\section*{Filament burnout at constant current and at constant voltage}

\subsection*{1. Model and conventions}

A straight wire of radius $r(t)$ and fixed length $L$ is heated by its own current in vacuum. It loses material by evaporation. Initial values carry the index 0, and $x=r/r_0$ is the reduced radius. The recession speed is positive when the wire thins:
\begin{equation}
u=-\frac{dr}{dt}.
\label{eq:udef}
\end{equation}
Burnout means $r=0$. The premises are:
\begin{itemize}
\item Radius and temperature are uniform along the wire and over its cross-section.
\item Resistivity $\rho$, total emissivity $\varepsilon$ and mass density are constant.
\item Heat leaves by radiation from the side surface. Heat conduction into the end clamps, radiation received from the surroundings and the heat of evaporation are left out of the balance.
\item The temperature follows the radius without delay: heat storage is left out.
\item Evaporated atoms do not return. The evaporation rate per unit area varies as $T^n$, with constant $n>0$.
\end{itemize}
With constant density, the last premise gives
\begin{equation}
u=u_0\left(\frac{T}{T_0}\right)^{n}.
\label{eq:rate}
\end{equation}

The wire has resistance $R=\rho L/(\pi r^2)$ and side area $2\pi rL$. The power balance is
\begin{equation}
P=2\pi rL\,\varepsilon\sigma T^4,
\qquad
P=I^2R=\frac{V^2}{R},
\label{eq:balance}
\end{equation}
where $\sigma$ is the Stefan--Boltzmann constant, $I$ the current and $V$ the voltage across the wire.

\textbf{Result.} At constant current the lifetime is
\begin{equation}
\tau_I=\frac{r_0}{u_0\,(1+3n/4)}.
\label{eq:result1}
\end{equation}
At constant voltage the recession speed is
\begin{equation}
u=u_0\left(\frac{r}{r_0}\right)^{n/4},
\label{eq:result2}
\end{equation}
so it falls as the wire thins. For $n\ge 4$ the radius then reaches zero at no finite time.

\subsection*{2. First derivation: solve for the temperature, then integrate}

\textbf{Constant current.} Insert $P=I^2\rho L/(\pi r^2)$ into \eqref{eq:balance}. The length cancels:
\begin{equation}
T^4=\frac{I^2\rho}{2\pi^2\varepsilon\sigma r^3}.
\label{eq:TI}
\end{equation}
Divide by the same equation at $r_0$:
\begin{equation}
\frac{T}{T_0}=x^{-3/4},
\qquad
u=u_0\,x^{-3n/4}.
\label{eq:uI}
\end{equation}
Two powers of $r$ in \eqref{eq:TI} come from the resistance and one from the radiating area. Thinning raises the heating and reduces the cooling surface, so the wire gets hotter.

Since $dt=-dr/u=-(r_0/u)\,dx$, the time from $x=1$ to $x=0$ is
\begin{equation}
\tau_I=\frac{r_0}{u_0}\int_0^1 x^{3n/4}\,dx
=\frac{r_0}{u_0(1+3n/4)}.
\end{equation}
This is \eqref{eq:result1}. Write $a=1+3n/4$. Stopping the integral at $x$ gives the history:
\begin{equation}
t=\tau_I\left(1-x^{a}\right),
\qquad
x=\left(1-\frac{t}{\tau_I}\right)^{1/a}.
\label{eq:histI}
\end{equation}

\textbf{Constant voltage.} Now $P=V^2\pi r^2/(\rho L)$, and \eqref{eq:balance} gives
\begin{equation}
T^4=\frac{V^2r}{2\rho L^2\varepsilon\sigma},
\qquad
\frac{T}{T_0}=x^{1/4}.
\label{eq:TV}
\end{equation}
With \eqref{eq:rate} this is $u=u_0x^{n/4}$, which is \eqref{eq:result2}. The heating falls as $r^2$ and the cooling surface as $r$. The wire therefore cools as it thins.

To find the history, write the recession equation as
\begin{equation}
\frac{dx}{dt}=-\frac{u_0}{r_0}\,x^{n/4}.
\end{equation}
For $n\ne4$ set $b=n/4-1$. Then
\begin{equation}
\frac{d}{dt}x^{-b}=-b\,x^{-b-1}\frac{dx}{dt}=\frac{b\,u_0}{r_0},
\end{equation}
and integration from $x=1$ gives
\begin{equation}
x=\left(1+\frac{b\,u_0t}{r_0}\right)^{-1/b}.
\label{eq:histV}
\end{equation}
Three cases follow:
\begin{itemize}
\item $n>4$: $b>0$, and $x$ stays positive at every finite time.
\item $n=4$: $x=\exp(-u_0t/r_0)$, again positive.
\item $n<4$: $b<0$, and the bracket vanishes at $t=r_0/[u_0(1-n/4)]$. Burnout is finite although the thinning slows.
\end{itemize}

\subsection*{3. Second derivation: similarity and remaining life}

This route compares wires of different radius under the same drive. It needs neither the closed form of $T(r)$ nor an integral over the radius.

\textbf{Constant current.} Take a balanced wire $(r,T)$ and a second one of radius $\lambda r$ and temperature $\mu T$. The supplied power changes by the factor $\lambda^{-2}$, the radiated power by $\lambda\mu^4$. The second wire is balanced if
\begin{equation}
\lambda\mu^4=\lambda^{-2},
\qquad
\mu=\lambda^{-3/4}.
\end{equation}
Its recession speed changes by the factor $\mu^n=\lambda^{-3n/4}$. All radii scale by $\lambda$, so the time for corresponding stages scales by
\begin{equation}
\frac{\lambda}{\lambda^{-3n/4}}=\lambda^{a},
\qquad a=1+\frac{3n}{4}.
\end{equation}

Let $\tau(r)$ be the remaining life of a wire of radius $r$ at this current. It is finite: the speed rises during thinning, so a wire of radius $r_0$ is gone no later than $r_0/u_0$. Similarity requires
\begin{equation}
\tau(\lambda r)=\lambda^a\tau(r).
\end{equation}
Differentiate with respect to $\lambda$ and set $\lambda=1$:
\begin{equation}
r\,\frac{d\tau}{dr}=a\,\tau.
\label{eq:euler}
\end{equation}

A second relation follows from waiting. A wire that has run for a time $t$ is a wire of radius $r(t)$ with the remaining life
\begin{equation}
\tau\bigl(r(t)\bigr)=\tau(r_0)-t.
\end{equation}
Differentiate with respect to $t$ and use \eqref{eq:udef}:
\begin{equation}
-u\,\frac{d\tau}{dr}=-1,
\qquad
\frac{d\tau}{dr}=\frac1u.
\label{eq:wait}
\end{equation}
At $r=r_0$, equations \eqref{eq:euler} and \eqref{eq:wait} combine to
\begin{equation}
\frac{r_0}{u_0}=a\,\tau(r_0),
\qquad
\tau(r_0)=\frac{r_0}{u_0(1+3n/4)}.
\end{equation}

\textbf{Constant voltage.} The supplied power now changes by $\lambda^2$ and the radiated power again by $\lambda\mu^4$. Hence $\mu=\lambda^{1/4}$ and
\begin{equation}
u(\lambda r_0)=\lambda^{n/4}u_0.
\end{equation}
Choosing $\lambda=r/r_0$ gives \eqref{eq:result2} at once.

For burnout, divide the thinning into halvings. Let $h_k$ be the time from $r_0/2^k$ to $r_0/2^{k+1}$. Successive halvings are similar with $\lambda=1/2$: the distance is halved and the speed changes by $2^{-n/4}$. Therefore
\begin{equation}
\frac{h_{k+1}}{h_k}=2^{\,n/4-1},
\qquad
\sum_{k=0}^{\infty}h_k=h_0\sum_{k=0}^{\infty}2^{\,k(n/4-1)}.
\label{eq:halving}
\end{equation}
The first time $h_0$ is positive and finite. For $n\ge4$ no term is smaller than $h_0$, the sum diverges, and burnout takes infinite time. For $n<4$ the sum converges. The steps \eqref{eq:euler} and \eqref{eq:wait} then apply with $a$ replaced by $1-n/4$ and give the lifetime $r_0/[u_0(1-n/4)]$.

\subsection*{4. What each route assumes}

Both routes use the premises of Section 1: a uniform wire, constant $\rho$ and $\varepsilon$, radiation as the heat loss, no thermal delay, and evaporation as $T^n$ over the whole range of temperature crossed.

\textbf{First route.} It assumes in addition that the balance can be solved for $T(r)$. The power law enters at the last step, when $1/u$ is integrated. Another rate law $u(T)$ can be put into the same integral.

\textbf{Second route.} It assumes that supplied power, radiated power and recession speed each change by a fixed factor when $r$ and $T$ are rescaled. It also uses a finite life in \eqref{eq:euler}, which was shown from the rising speed at constant current and from the converging sum at constant voltage with $n<4$. The prefactors $\rho$, $\varepsilon$ and $\sigma$ need not be known. A rate law for which $u(\mu T)/u(T)$ depends on $T$ breaks the similarity.

\subsection*{5. Numbers for a model filament}

Take a model refractory-metal filament at $T_0=$ 2600 K, with radius 0.25 mm and length 50 mm. The assumed parameters are $\rho=$ 1 $\Omega\,\mu$m, $\varepsilon=$ 0.3, $u_0=$ 0.1 nm/s and $n=$ 34. All results below belong to this model.

Equations \eqref{eq:TI} and \eqref{eq:TV} at $r_0$ give the drive: 15.5 A and 3.94 V. Both modes start from this same state.

At the unchanged initial speed the wire would last $r_0/u_0=$ 694 h. At constant current it lasts
\[
\tau_I=\text{26.2 h}.
\]
The two times differ by the factor $1+3n/4=$ 26.5. By \eqref{eq:histI}, at half the lifetime the radius is still 97.4\% of $r_0$, and the temperature is 2652 K.

How long does the filament take to lose a given fraction of its radius in each mode? The plot shows the elapsed time against $1-x$ for $r_0=$ 0.25 mm, $u_0=$ 0.1 nm/s and $n=$ 34, with thinning at the unchanged initial speed for comparison. At constant current the curve levels off at $\tau_I$, while at constant voltage it keeps climbing and reaches 1.67 × 10⁴ h when half the radius is gone.

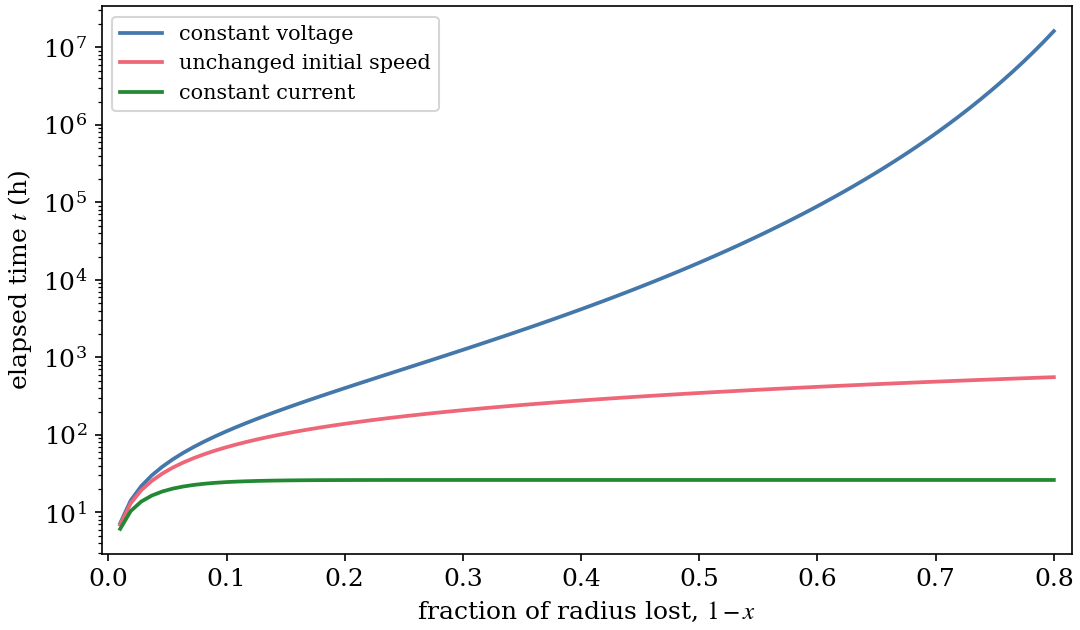

The table lists speed and elapsed time at three reduced radii. Index $I$ marks constant current, index $V$ constant voltage.

\begin{center}
\begin{tabular}{ccccc}
$x$ & $u_I/u_0$ & $t_I$ (h) & $u_V/u_0$ & $t_V$ (h)\\
\hline
0.99 & 1.29 & 6.13 & 0.918 & 7.25\\
0.95 & 3.70 & 19.5 & 0.647 & 43.4\\
0.9 & 14.7 & 24.6 & 0.408 & 111
\end{tabular}
\end{center}

\subsection*{6. Replacing the power law by an activated rate}

The first route allows a test of the premise $u\propto T^n$. Let the vapour pressure vary as $\exp(-H/k_BT)$ with constant energy $H$ per atom, and let the evaporation coefficient be constant. The Hertz--Knudsen law then gives a flux proportional to $T^{-1/2}\exp(-H/k_BT)$. With $\beta=H/(k_BT_0)$,
\begin{equation}
\frac{u}{u_0}=\left(\frac{T_0}{T}\right)^{1/2}
\exp\left[-\beta\left(\frac{T_0}{T}-1\right)\right],
\qquad
\frac{d\ln u}{d\ln T}=\beta\frac{T_0}{T}-\frac12.
\end{equation}
Matching the slope at $T_0$ requires $\beta=n+1/2$. For the model this means $H=$ 7.73 eV.

At constant current $T_0/T=x^{3/4}$, so the lifetime is
\begin{equation}
\tau_H=\frac{r_0}{u_0}\int_0^1x^{-3/8}
e^{-\beta(1-x^{3/4})}\,dx
=\frac{8r_0}{u_0}\int_0^1v^4e^{-\beta(1-v^6)}\,dv,
\label{eq:HK}
\end{equation}
with the substitution $x=v^8$. Numerical integration gives $\tau_H=$ 27.0 h, and the ratio $\tau_H/\tau_I$ is 1.029.

\subsection*{7. A supply between the two limits}

Let a source of constant voltage $V_s$ feed the wire through a constant series resistance $R_s$. Then
\begin{equation}
P=\frac{V_s^2R}{(R+R_s)^2},
\qquad
\frac{d\ln P}{d\ln R}=\frac{R_s-R}{R_s+R}.
\end{equation}
Since $R\propto r^{-2}$ and $T^4\propto P/r$,
\begin{equation}
4\,\frac{d\ln T}{d\ln r}
=-2\,\frac{R_s-R}{R_s+R}-1
=\frac{R-3R_s}{R+R_s}.
\end{equation}
With $u\propto T^n$ this becomes
\begin{equation}
\frac{d\ln u}{d\ln r}=\frac n4\,\frac{R-3R_s}{R+R_s}.
\label{eq:load}
\end{equation}
For $R_s\to\infty$ at fixed initial current the exponent is $-3n/4$, as in \eqref{eq:uI}. For $R_s=0$ it is $n/4$, as in \eqref{eq:result2}.

The sign changes at $R=3R_s$. A wire with $R<3R_s$ speeds up as it thins, and one with $R>3R_s$ slows down. Because $R$ grows during thinning, a wire that starts with $R_0<3R_s$ passes through a hottest state and then cools. With $q=R_s/R_0$, the balance divided by its initial form reads
\begin{equation}
\left(\frac{T}{T_0}\right)^4=\frac{x(1+q)^2}{(1+qx^2)^2}.
\label{eq:Tq}
\end{equation}
For $q>1/3$ its maximum lies at $x=1/\sqrt{3q}$ and equals
\begin{equation}
\left(\frac{T_{\max}}{T_0}\right)^4=\frac{3\sqrt3}{16}\,\frac{(1+q)^2}{\sqrt q}.
\end{equation}
For the model filament with an assumed ratio $q=$ 1, the hottest state has $T_{\max}=$ 2776 K and a recession speed of 9.24 $u_0$.

Equation \eqref{eq:Tq} also bounds the speed, since its denominator is at least 1:
\begin{equation}
u\le u_0(1+q)^{n/2}x^{n/4}.
\end{equation}
The time to reach $x$ is therefore at least $(1+q)^{-n/2}$ times the time at constant voltage from the same initial state. For $n\ge4$ and any finite $R_s$ that time grows without bound as $x\to0$. Within this model, finite burnout at such $n$ requires the limit of constant current.